# Solution key: decay of a virtual leak

**Model.** A pore volume $V$ in a ceramic standoff holds air at uniform pressure $P$. It empties through one long circular channel (radius $a$, length $L\gg a$) into vacuum. Premises: isothermal ideal gas of one mean molecular mass $m$, quasi-steady creeping flow, diffuse wall scattering, zero exit pressure, and additive viscous and molecular conductances. The load $Q$ is in pressure × volume per time.

**1. Balance.** Integrating the local flow along the channel gives

$$-V\dot P=Q=kP^2+CP,\quad k=\frac{\pi a^4}{16\eta L},\quad C=\frac{2\pi a^3\bar v}{3L},\quad \bar v=\sqrt{\frac{8k_B\theta}{\pi m}},$$

with viscosity $\eta$ and gas temperature $\theta$.

**2. Dimensional analysis.** The six quantities $P,P_0,t,V,k,C$ contain three independent dimensions (pressure, volume, time), hence three groups:

$$y=\frac{P}{P_0},\quad s=\frac t\tau,\quad r=\frac{P_0}{P_c};\qquad \tau=\frac VC,\quad P_c=\frac Ck=\frac{32\eta\bar v}{3a}.$$

Then $y'=-y-ry^2$ with $y(0)=1$. This is linear in $1/y$, so

$$y=\frac{e^{-s}}{1+r(1-e^{-s})}.$$

**3. Regimes in $r$.** Let $T=V/(kP_0)=\tau/r$ and $x=t/T$.

- $r\gg1$, fixed $x$:
$$y\simeq\frac1{1+x}\left[1-\frac{x(2+x)}{2r(1+x)}\right],\qquad \frac{Q}{kP_0^2}\simeq\frac1{(1+x)^2}\left[1+\frac1{r(1+x)}\right].$$
The leading terms are the viscous power laws.
- $r\ll1$: $y\simeq e^{-s}[1-r(1-e^{-s})]$.

**4. Regimes in time.**

- $s\to0$: $y\simeq1-(1+r)s+\tfrac12(1+r)(1+2r)s^2$.
- $s\to\infty$: $y\simeq\dfrac{e^{-s}}{1+r}\left[1+\dfrac{r\,e^{-s}}{1+r}\right]$.
- $r\to\infty$ at fixed $s$: $P\to P_c/(e^s-1)$ and $Q\to kP_c^2/[4\sinh^2(s/2)]$. For small $s$ these are $(P_c/s)(1-s/2)$ and $(kP_c^2/s^2)(1-s^2/12)$. The pressure law fails at first order in $s$, the load law at second.

**5. Physical parameters.** The initial decay time is $\tau/(1+r)$: $\tau(1-r)$ for small $r$, $T(1-1/r)$ for large $r$. Since $r=3aP_0/(32\eta\bar v)$, small $a$ or $P_0$, or large $\eta$ or $\bar v$, gives the molecular regime; the opposite limits give the viscous one. Each crosses over at $r=1$. $L$ and $V$ leave $r$ unchanged and multiply both times, so at fixed $t$ a large $LV$ means early decay and a small $LV$ late decay.

**6. Crossover in time.** The logarithmic decay rate is $(1+P/P_c)/\tau$. It exceeds $1/\tau$ by a fraction $\delta\le r$ at

$$t_\delta=\tau\ln\frac{(1+\delta)r}{\delta(1+r)}.$$

The two flow terms are equal at $\delta=1$. There the rate is still $2/\tau$; the exponential is approached as $P/P_c\to0$.

**7. Numbers.** Given: $\theta$ = 300 K, $P_0$ = 10⁵ Pa, $m$ = 29 amu. Assumed: $a$ = 10 µm, $L$ = 10 mm, $V$ = 0.1 cm³, $\eta$ = 1.8 × 10⁻⁵ Pa s.

Results: $P_c$ = 8990 Pa, $r$ = 11.1, $T$ = 91.7 s, $\tau$ = 1020 s. Flow terms are equal at 619 s; the rate is within a fraction 0.1 of $1/\tau$ after 2360 s. At this $P_0$, $r=1$ would need $a$ = 0.899 µm.

| $t$ | $P$ (Pa) | $P_0/(1+x)$ (Pa) | $Q$ (Pa m³/s) | $kP_0^2/(1+x)^2$ (Pa m³/s) |
|---|---|---|---|---|
| $T$ | 4.67 × 10⁴ | 50000 | 2.84 × 10⁻⁵ | 2.73 × 10⁻⁵ |
| $\tau$ | 4580 | 8240 | 6.77 × 10⁻⁷ | 7.42 × 10⁻⁷ |
| $5\tau$ | 55.9 | 1770 | 5.51 × 10⁻⁹ | 3.40 × 10⁻⁸ |

At $5\tau$ the viscous law overstates both the pressure and the load of this model.

The full pressure curve starts along the viscous power law, then drops below it and merges with the late exponential. All three are plotted against time on logarithmic axes, with $P_0$ = 10⁵ Pa, $r$ = 11.1 and $\tau$ = 1020 s held fixed. At the vertical line, where the two flow terms are equal, the full solution lies visibly between the two limiting forms.

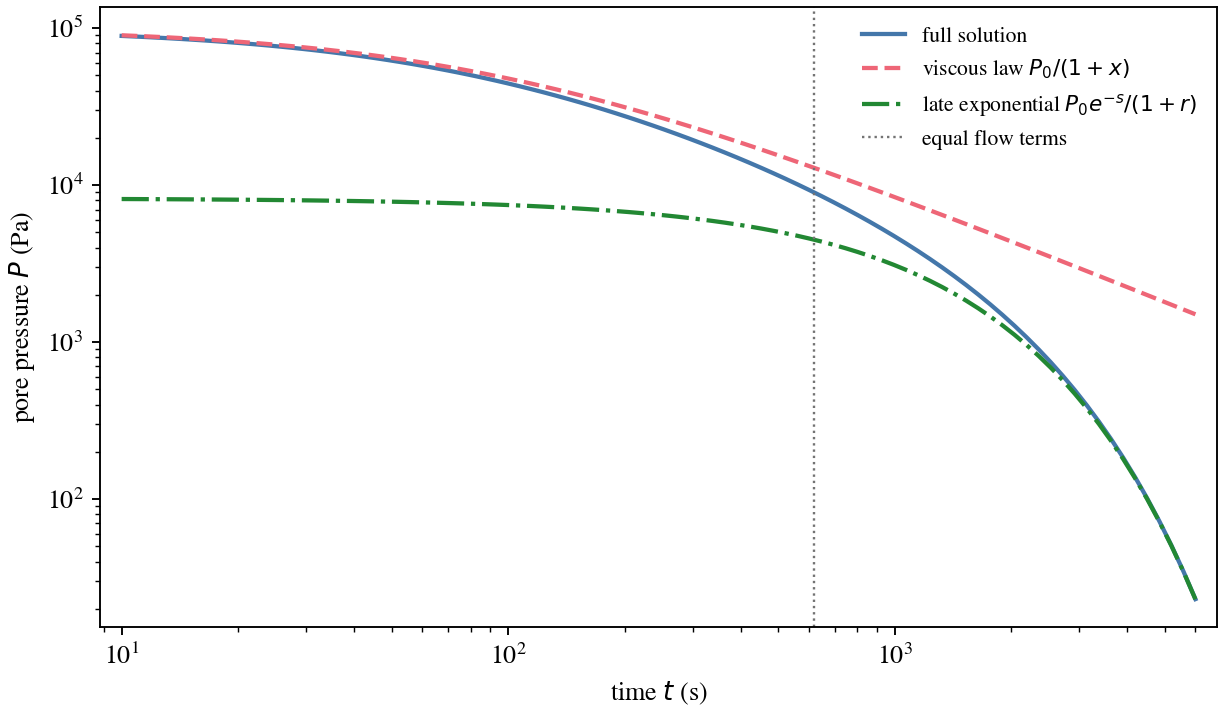

